# Spinodal wavelength and rupture time of an ultrathin film: limits and scaling

## Model and conventions

An incompressible Newtonian liquid of viscosity $\mu$ and surface tension $\gamma$ lies on a flat, rigid wafer under a passive gas. Its local thickness is $H(x,t)$, with mean $h$. Inertia is omitted. Unless a section says otherwise, the film is laterally unbounded and has no slip, gravity or evaporation. For small slopes the pressure applied at its surface is

$$p=-\gamma\,\partial_x^2H+\frac{A}{6\pi H^3},\qquad A>0,$$

where $A$ is the effective Hamaker constant. We take this local form to hold at every thickness and wavelength. Its second term raises the pressure in thin spots and drives liquid out of them.

A 4 nm toluene film on a fluoropolymer-coated wafer is represented by assumed parameters: $A$ = 10⁻²⁰ J, $\gamma$ = 0.03 N/m, $\mu$ = 6 × 10⁻⁴ Pa s and density $\rho$ = 900 kg/m³. All numbers below belong to this model.

## Dimensional analysis

The four quantities $h,A,\gamma,\mu$ contain three independent dimensions, so they form one dimensionless group:

$$\varepsilon=\frac{a}{h},\qquad a=\sqrt{\frac{A}{2\pi\gamma}}.$$

The fastest-growing wavelength and its e-folding time must therefore have the forms $\lambda=hf_1(\varepsilon)$ and $\tau=(\mu h/\gamma)f_2(\varepsilon)$. Viscosity sets the time scale and leaves the wavelength unchanged. Large $h$, large $\gamma$ and small $A$ are the same limit, $\varepsilon\ll1$. Here $a$ = 0.230 nm and $\varepsilon$ = 0.0576.

## Long waves: the reference scales

For wavenumbers $k\ll1/h$, lubrication flow with no slip at the wafer and no shear at the surface carries the flux $-H^3\partial_xp/3\mu$. Volume conservation gives

$$\partial_tH=\partial_x\!\left(\frac{H^3}{3\mu}\,\partial_xp\right).\tag{1}$$

A small ripple $H-h=\delta\,e^{st}\cos kx$ then grows at the rate

$$s=\frac{\gamma h^3}{3\mu}\,k^2(k_c^2-k^2),\qquad k_c^2=\frac{A}{2\pi\gamma h^4}=\frac{\varepsilon^2}{h^2}.\tag{2}$$

The maximum lies at $k_0=k_c/\sqrt2$, which is a long wave when $\varepsilon\ll1$. Its wavelength and growth time are

$$\boxed{\lambda_0=4\pi^{3/2}h^2\sqrt{\frac{\gamma}{A}},\qquad \tau_0=\frac{48\pi^2\mu\gamma h^5}{A^2}}$$

Thus $f_1=2\sqrt2\,\pi/\varepsilon$ and $f_2=12/\varepsilon^4$ in this limit. Doubling $h$ multiplies $\lambda_0$ by 4 and $\tau_0$ by 32. The model film has $\lambda_0$ = 617 nm and $\tau_0$ = 87.3 µs.

With $\eta=H/h$, $X=k_0x$ and $T=t/\tau_0$, equation (1) loses all parameters:

$$\partial_T\eta=-\partial_X\!\left(\eta^3\partial_X^3\eta+\frac{2}{\eta}\,\partial_X\eta\right).\tag{3}$$

For $K=k/k_0$ the rate is $s\tau_0=K^2(2-K^2)$.

## Initial amplitude and rupture time

Start the fastest mode with amplitude $\delta_0\ll h$, so that its relative amplitude is $\alpha=(\delta_0/h)e^T$. The quadratic terms of (3) supply the forcing $-5\alpha^2\cos2X$. This forcing grows at twice the rate of the fastest mode, while the free second harmonic decays at eight times the rate of that mode. After the transient the harmonic has amplitude $-5\alpha^2/(2+8)$:

$$\eta=1+\alpha\cos X-\tfrac12\alpha^2\cos2X+O(\alpha^3).$$

The trough has fractional depth $d\simeq\alpha+\alpha^2/2$. For $\delta_0/h\ll d\ll1$ it reaches that depth at

$$t\simeq\tau_0\left(\Lambda+\ln d-\frac d2\right),\qquad \Lambda=\ln\frac{h}{\delta_0}.$$

The leading nonlinearity therefore speeds up thinning. We define the rupture time by extrapolating the linear amplitude until it equals the mean thickness, which gives $t_r=\Lambda\tau_0$. An assumed $\delta_0$ = 0.1 nm gives $\Lambda$ = 3.69 and $t_r$ = 322 µs. A tenfold smaller ripple adds 201 µs.

## Thickness

### From thin to thick at zero gravity

To reach arbitrary $\varepsilon$, use Stokes flow. The vertical velocity $w(z)\cos kx$ obeys $(\partial_z^2-k^2)^2w=0$, with $w=w'=0$ at the wafer ($z=0$) and $w''+k^2w=0$ at $z=h$. With $y=kz$ and $q=kh$,

$$w\propto(\cosh q+q\sinh q)(\sinh y-y\cosh y)+q\,y\cosh q\,\sinh y.$$

At the surface, the normal-stress balance $\mu(w'''-3k^2w')/k^2=\gamma(k^2-k_c^2)\delta$ and the kinematic condition $w=s\delta$ give

$$s=\frac{\gamma}{\mu h}(\varepsilon^2-q^2)M(q),\qquad M=\frac{\sinh q\cosh q-q}{2q(\cosh^2q+q^2)}.$$

**Small $\varepsilon$.** Here $M\simeq(q^2/3)(1-9q^2/5)$. The maximum moves to $q^2\simeq(\varepsilon^2/2)(1-9\varepsilon^2/20)$, so

$$\lambda\simeq\lambda_0\left(1+\tfrac{9}{40}\varepsilon^2\right),\qquad \tau\simeq\tau_0\left(1+\tfrac{9}{10}\varepsilon^2\right).$$

For the model film these corrections are 0.075 % and 0.30 %.

**Large $\varepsilon$.** The fastest mode approaches the maximum of $M$, which is $M_*$ = 0.161 at $q_*$ = 2.12. Evaluating $s$ there gives

$$\lambda\to\frac{2\pi h}{q_*},\qquad \tau\simeq\frac{2\pi\mu h^3}{M_*A}\left(1+\frac{q_*^2}{\varepsilon^2}\right).$$

Surface tension drops out at leading order. Across $h\sim a$ the thickness exponents of $(\lambda,\tau)$ change from $(1,3)$ to $(2,5)$.

### The upper limit set by gravity

On an upward-facing wafer, gravity adds $\rho gH$ to $p$, with $g$ = 9.81 m/s². In (2) this multiplies $k_c^2$ by $1-G$, where $G=(h/h_g)^4$ and $h_g=(A/2\pi\rho g)^{1/4}$. Hence

$$\lambda=\frac{\lambda_0}{\sqrt{1-G}},\qquad \tau=\frac{\tau_0}{(1-G)^2}.$$

For small $G$ the relative corrections are $\tfrac12(h/h_g)^4$ and $2(h/h_g)^4$; the model film has $G$ = 1.4 × 10⁻⁹. Both scales diverge as $h\to h_g$, and thicker films are linearly stable. The boxed laws hold in the window $a\ll h\ll h_g$.

The plot below shows this window through the ratios $\lambda/\lambda_0$ and $\tau/\tau_0$ against $h$, with $A$, $\gamma$ and $\rho$ fixed at their model values. The Stokes result at zero gravity rises above 1 as $h$ falls towards and below $a$ = 0.230 nm, while the long-wave result with gravity rises steeply as $h$ approaches $h_g$ = 652 nm. At both ends the growth time departs from its boxed law more strongly than the wavelength does.

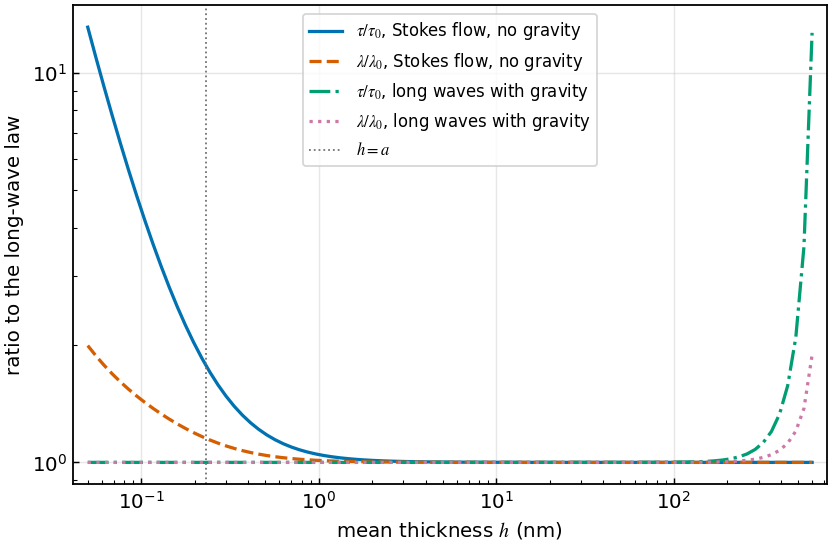

## Lateral size

Walls a distance $W$ apart, imposing zero slope and zero flux, allow $K=n\lambda_0/2W$ for positive integers $n$. Growth requires $K<\sqrt2$, so the film is linearly stable below $W_c=\lambda_0/2\sqrt2$. Just above this width, $s\tau_0\simeq8(W/W_c-1)$.

For $W\gg\lambda_0$, an allowed $K$ lies within $\lambda_0/4W$ of 1. Since $s\tau_0\simeq1-4(K-1)^2$ there, the peak rate falls by at most the fraction $(\lambda_0/2W)^2$ to leading order.

## Slip

Let the horizontal velocity obey $u=b\,\partial_zu$ at the wafer, with slip length $b$, and keep $\varepsilon\ll1$.

**Weak slip.** The factor $H^3/3$ in the lubrication flux becomes $H^3/3+bH^2$. The wavelength stays at $\lambda_0$, and

$$\tau=\frac{\tau_0}{1+3b/h}.$$

The leading correction is $-3b/h$, and $b=h/3$ halves the growth time.

**Strong slip.** For $b\gg h$ the flow is a plug. Incompressibility makes the longitudinal stress $-p+4\mu\,\partial_xu$, and the wall friction is $\mu u/b$. The linearised balances are

$$4\mu h\,\partial_x^2u-\frac{\mu u}{b}=h\,\partial_xp,\qquad \partial_tH=-h\,\partial_xu.$$

With $v=k^2/k_c^2$, $B=4\varepsilon^2b/h$ and $\tau_f=8\pi\mu h^3/A$, they give $s\tau_f=Bv(1-v)/(1+Bv)$. The maximum is at $v=1/(1+r)$, where $r=\sqrt{1+B}$, so

$$\lambda=\lambda_0\sqrt{\frac{1+r}{2}},\qquad \tau=\tau_f\,\frac{r+1}{r-1}.$$

- For $B\ll1$, $\lambda\simeq\lambda_0(1+B/8)$ and $\tau\simeq(\tau_0h/3b)(1+B/2)$, which joins the weak-slip result.
- For $B\gg1$, $\lambda\simeq\lambda_0(B/4)^{1/4}(1+\tfrac12B^{-1/2})$ and $\tau\simeq\tau_f(1+2B^{-1/2})$. The growth time saturates at $\tau_f$ = 96.5 ns.

## Drying speed

Add a constant evaporation term $-E$ to the right side of (1), and let $h$ denote the initial thickness. The mean thickness is $h-Et=he^{-L}$, which defines $L$. The new dimensionless group is $D=E\tau_0/h$.

A mode of fixed $K$ has the instantaneous rate $s\tau_0=K^2(2e^{L}-K^2e^{-3L})$, and accumulates the gain

$$\Gamma=\int s\,dt=\frac1D\left[2LK^2-\frac{K^4}{4}\left(1-e^{-4L}\right)\right].$$

This is largest at $K^2=4L/(1-e^{-4L})$. If every mode starts at amplitude $\delta_0$, the rupture criterion $\delta_0e^\Gamma=he^{-L}$ is first met when

$$\frac{4L^2}{D(1-e^{-4L})}+L=\Lambda,\qquad t_r=\frac{\tau_0}{D}\left(1-e^{-L}\right).\tag{4}$$

**Slow drying.** The first equation expands to $L(1+2L)/D+L\simeq\Lambda$, giving

$$t_r\simeq\Lambda\tau_0\left[1-\left(1+\tfrac52\Lambda\right)D\right].$$

**Fast drying.** As $D\to\infty$, $L\simeq\Lambda-4\Lambda^2/[D(1-e^{-4\Lambda})]$. The gain tends to zero, and evaporation thins the film to $\delta_0$ before the ripple grows.

The drying time $h/E$ equals the rupture time without evaporation at $\Lambda D=1$. For an assumed $E$ = 1 µm/s, $\Lambda D$ = 0.081. Equation (4) then gives $t_r$ = 267 µs, at a mean thickness of 3.73 nm.

## Crossovers for the model film

| Parameter | Crossover | Value | Change on increasing the parameter |
|---|---|---|---|
| Thickness | $h=a$ | 0.230 nm | $\tau\propto h^3$ becomes $\tau\propto h^5$ |
| Thickness | $h=h_g$ | 652 nm | Gravity stabilises the film |
| Width | $W=W_c$ | 218 nm | The first mode becomes unstable |
| Slip length | $b=h/3$ | 1.33 nm | $\tau\simeq\tau_0$ becomes $\tau\propto1/b$ |
| Slip length | $b=h/4\varepsilon^2$ | 302 nm | $\tau$ saturates and $\lambda\propto b^{1/4}$ |
| Drying speed | $E=h/\Lambda\tau_0$ | 12.4 µm/s | $t_r\simeq\Lambda\tau_0$ becomes $t_r\propto1/E$ |